Margin comments on the threshold spread from random implanted dopants

Annotated result

σ(V_T) = (e/C_ox) · √( (N W/A)/3 )

V_T is the threshold voltage of an n-channel transistor on indium-doped silicon, and σ(V_T) is its standard deviation over devices of the same design. N is the mean number density of active indium, W the depletion depth at threshold for that mean density, A the gate area, C_ox the gate capacitance per unit area, and e > 0 the elementary charge.

[1] Beside "depletion layer": the premises

Depth x runs from the silicon–insulator interface (x = 0) into the silicon. The potential ψ is zero in the neutral bulk. The derivation rests on these premises.

(a) Each active indium atom in the depletion layer is an acceptor of charge −e. Mobile charge in the layer is set to zero, and the layer ends at a sharp plane edge.

(b) The device responds to the concentration averaged over the gate plane, n(x). One atom at depth x_i therefore counts as a sheet of 1/A atoms per unit area at that depth.

(c) Threshold is reached when the surface potential ψ(0) equals a fixed value ψ_T, the same for all devices. The flat-band voltage V_FB and C_ox are also the same for all devices.

(d) The active atoms sit independently of one another, with uniform mean density N. Their positions form a homogeneous Poisson process.

(e) The response of V_T to a departure of n(x) from N is taken to first order.

[2] Beside "threshold voltage": two integrals of one profile

Let y be the depth of the depletion edge for a general profile n(x). With ε the permittivity of silicon, Poisson's equation for the charge density −e n(x) reads

ψ″(x) = e n(x)/ε, with ψ(y) = 0 and ψ′(y) = 0.

Multiply by x and integrate by parts:

∫₀^y x ψ″ dx = [x ψ′]₀^y − ∫₀^y ψ′ dx = 0 − [ψ(y) − ψ(0)] = ψ(0).

The threshold condition thus fixes the first moment of the profile:

(e/ε) ∫₀^y x n(x) dx = ψ_T.   (1)

The gate must balance the acceptor charge, whose magnitude per unit area is

Q = e ∫₀^y n(x) dx.   (2)

The voltage across the insulator is Q/C_ox, so that

V_T = V_FB + ψ_T + Q/C_ox.   (3)

By premise (c), a change of V_T equals the change of Q divided by C_ox. For n(x) = N the edge lies at y = W, and (1) gives

W = √( 2εψ_T/(eN) ).   (4)

[3] Beside "1 − x/W": why the weight is not 1

Adding acceptors at a fixed edge would raise the first moment in (1) and break the threshold condition. The edge has to move, and its motion changes Q.

Write n(x) = N + λη(x), with η continuous and λ a bookkeeping parameter. Differentiate (1) with respect to λ at λ = 0. The upper limit contributes its integrand times dy/dλ:

N W (dy/dλ) + ∫₀^W x η dx = 0,

dy/dλ = −(1/(N W)) ∫₀^W x η dx.

Differentiate (2) in the same way and insert this result:

(1/e) dQ/dλ = N (dy/dλ) + ∫₀^W η dx = ∫₀^W (1 − x/W) η dx.

To first order, with λ absorbed into η,

ΔV_T = (e/C_ox) ∫₀^W (1 − x/W) η(x) dx.   (5)

The 1 in the weight is the added charge. The −x/W is the charge lost as the edge retreats.

[4] Beside "each charge": from a smooth profile to one atom

Place one extra atom at depth x₀ < W, as a sheet of 1/A atoms per unit area on the uniform background. As long as the new edge y stays deeper than x₀, condition (1) becomes

N y²/2 + x₀/A = N W²/2, hence y = √( W² − 2x₀/(N A) ).

To first order in 1/A, y − W = −x₀/(N A W). The retreating edge removes N A (W − y) = x₀/W acceptors from the layer. The gate therefore sees 1 − x₀/W of an elementary charge, in agreement with (5).

An atom at the interface has weight 1. The weight falls linearly to 0 at x₀ = W, and an atom in the neutral region beyond W has weight 0 at this order.

For a device with atoms at depths x_i, the departure from the mean is η(x) = (1/A) Σ δ(x − x_i) − N. Equation (5) becomes

ΔV_T = (e/(A C_ox)) · [ S − N A W/2 ], with S = Σ (1 − x_i/W).   (6)

The sum runs over atoms with 0 < x_i < W. Here W is the fixed depth (4) for the mean density, so the counting volume A W is the same for every device. The motion of the edge is already contained in the weight.

[5] Beside "Poisson": the variance of a sum with a random number of terms

The number k of atoms in the volume A W is Poisson distributed, with mean and variance both equal to

m = N A W.

Given k, the depths are independent and uniform on 0 < x < W. Each weight u = 1 − x/W is then uniform on 0 < u < 1, with

mean of u = 1/2, mean of u² = 1/3, variance of u = 1/3 − 1/4 = 1/12.

For given k, the sum S has mean k/2 and variance k/12. The law of total variance adds the mean of the conditional variance to the variance of the conditional mean:

Var S = m/12 + m/4 = m/3.   (7)

The mean of S is m/2 = N A W/2, so the mean of ΔV_T in (6) is zero.

[6] Beside "√": collecting the factors

From (6) and (7),

σ(V_T) = (e/(A C_ox)) · √(m/3) = (e/(A C_ox)) · √(N A W/3) = (e/C_ox) · √( (N W/A)/3 ).   (8)

This is the annotated result, valid under premises (a) to (e).

The two terms in (7) have separate meanings. The term m/4 comes from the fluctuating number of atoms and supplies three quarters of the variance. The term m/12 comes from their random depths and supplies one quarter. If every device held the same number of atoms in the volume A W, at independent uniform depths, the variance would drop from m/3 to m/12 and σ(V_T) would halve.

Giving every atom the weight 1 would replace m/3 by m, and the computed variance would be three times too large.

[7] Beside "N": what a dose error does

Let the dose change by a small fraction d, with the profile shape and the active fraction unchanged. Then η = N d, and (5) gives a shift common to all devices:

ΔV_dose = (e/C_ox) · N W d/2.   (9)

The same factor 1/2 follows from (2) and (4): Q = e N W = √(2eεψ_T N), so a fractional change d in N changes Q by the fraction d/2 to first order.

Setting the magnitude of (9) equal to σ(V_T) defines an equivalent dose error:

d_eq = (2/m) · √(m/3).   (10)

The shift (9) does not depend on A, while σ(V_T) varies as 1/√A at fixed N, W and C_ox. Correcting the mean dose removes the shift (9). The spread (8), evaluated at the corrected density, remains.

[8] Beside "65 nm gate": one numerical illustration

Take a model transistor with a square gate of 65 nm by 65 nm and a mean active indium density of 10¹⁸ cm⁻³. The gate insulator is 2 nm thick and has an assumed relative permittivity of 4. The surface potential at threshold is an assumed 0.9 V. The static dielectric constant of silicon is 11.7 (compiled value, Ioffe Institute, 300 K).

Depletion depth, from (4):
W = 34.1 nm

Mean number of atoms in the counting volume:
m = N A W = 144

Gate capacitance per unit area, from permittivity over thickness:
C_ox = 0.0177 F/m²

Shift from one extra atom at the interface:
e/(A C_ox) = 2.14 mV

Threshold standard deviation, from (8):
σ(V_T) = 14.8 mV

Equivalent uniform dose error, from (10):
d_eq = 9.62 %

In this model, a uniform dose error of 9.62 % shifts the threshold by as much as one standard deviation of the random-dopant spread.

The standard deviation σ(V_T) from (8) and the dose shift from (9) are plotted against the side of a square gate, with N, W and C_ox held at the values of the illustration and the dose error fixed at 9.62 %. The random-dopant spread falls as the gate grows, while the dose shift stays constant. They are equal at a side of 65 nm; for smaller gates the random spread is the larger of the two, and for larger gates the dose shift is.

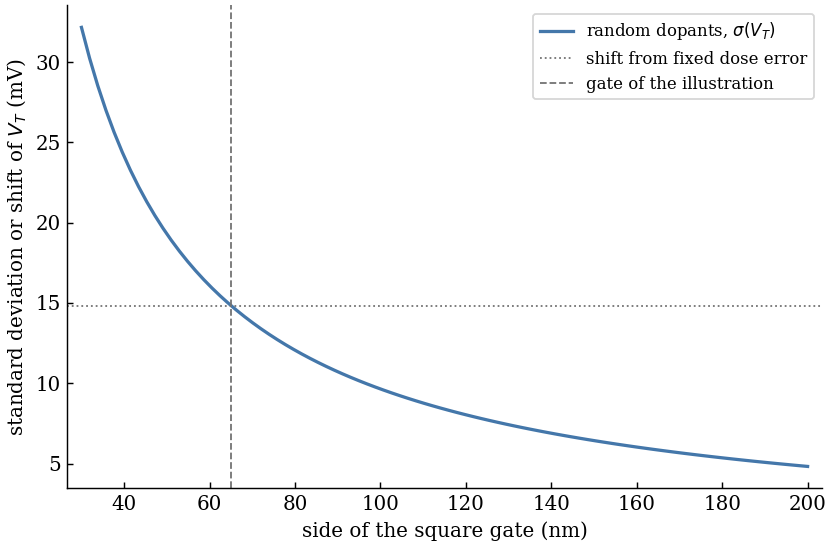

